For a point charge in a cubic cell with a neutralizing background, the electrostatic energy approaches its isolated limit as $1/L$. Two cell sizes are therefore often expected to suffice for extrapolation. We tested this expectation on a model charged wire, enlarging the cell only across the wire.

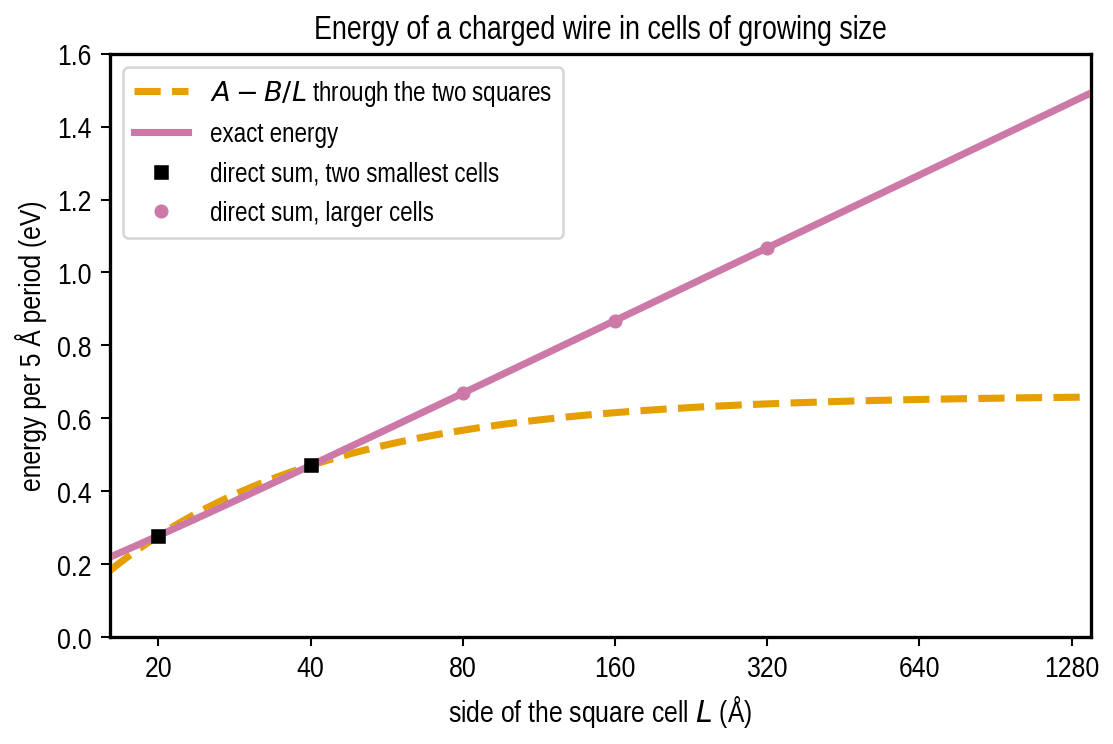

**Figure 1.** Electrostatic energy per period of a wire carrying one elementary charge per $c = 5$ Å, with Gaussian profile $e^{-r^2/s^2}$, $s = 2$ Å, in a uniform medium of dielectric constant $\varepsilon = 10$ with neutralizing background. Symbols: direct reciprocal-space sums. Solid line: analytic result. Dashed line: $1/L$ form fixed by the two squares.

The extrapolation fails within one doubling: carried back to the solid line, the height of the dashed plateau meets it almost at the first circle. Beyond that, the energy keeps climbing. The rise from the first circle to the last, divided by $\ln 4$, gives 0.29 eV, matching $e^2/(4\pi\varepsilon_0\varepsilon c) = 0.288$ eV. This is the signature of the wire's $1/r$ field, which stores equal energy in each doubling of radius; a larger cell simply admits more of it. Without screening by mobile charge, there is no isolated-wire energy to extrapolate to. Energy differences between wires of equal line charge, compared at the same $L$ and $\varepsilon$, do converge.